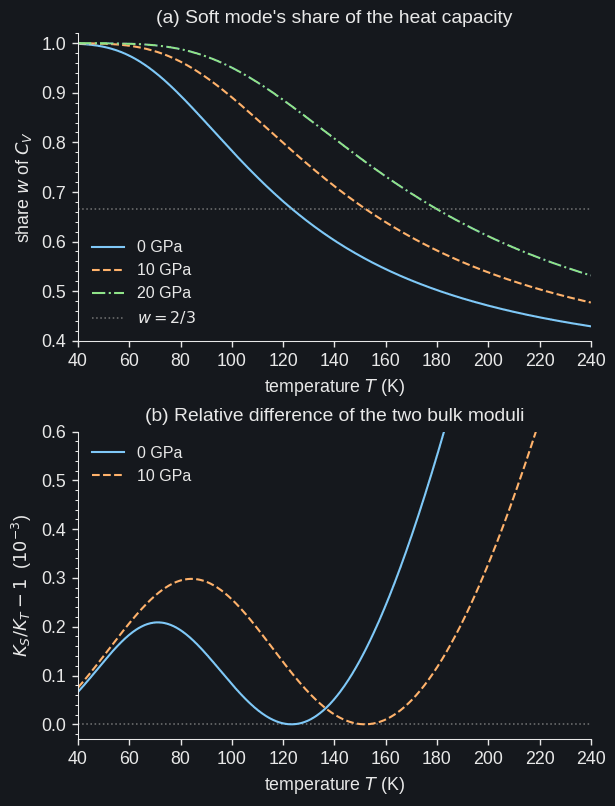

**Panel (a), dotted line.** The curves come from a model solid of independent harmonic modes with chosen parameters, not a real material. Per atom, one soft mode has frequency $\propto V$ (mode Grüneisen parameter $-1$) and two stiff modes have frequency $\propto V^{-2}$ (parameter $+2$). Weighting by heat capacity gives the solid's Grüneisen parameter

$$\gamma=-w+2(1-w)=2-3w .$$

Above the line, $\gamma$ and the thermal expansion are negative; below it, both are positive.

**Panel (b), the two points of contact with zero.** Each lies directly below the place where the curve of the same colour meets the dotted line in (a). The adiabatic modulus $K_S$ exceeds the isothermal $K_T$ by

$$\frac{K_S}{K_T}-1=\frac{\gamma^2C_VT}{K_TV},$$

with $C_V$ and $V$ for the same amount of matter. Because $\gamma$ is squared, the curves touch zero and turn back up.

**Panel (b), where blue and orange cross.** The relative stiffening is the same, but the thermal response is not. Go up to (a) at this temperature and read both shares: $2-3w$ is near $+0.2$ on one curve and $-0.2$ on the other. Since $(\partial T/\partial P)_S=\gamma T/K_S$, a small adiabatic compression warms one solid and cools the other. Decide which is which from (a); the moduli alone cannot tell you.

**Panel (a), green curve.** It has no partner in (b), yet you can already mark where that partner would touch zero. Do so.

**Panel (a), blue curve at $w=1/2$.** Now a new solid: give the soft mode the parameter $-2$ and keep its quantum at the reference volume. Then $\gamma=2-4w$, and the threshold drops to $1/2$. At zero pressure the volume stays within about 1% of the reference, so the blue curve still serves. The moduli now coincide near 180 K, almost 60 K higher than before. At 10 GPa the new soft mode lies about 8% lower in frequency than the one drawn. Near 220 K, though, it is almost classical, so its heat capacity barely notices: the orange curve still locates the coincidence to within a few kelvin.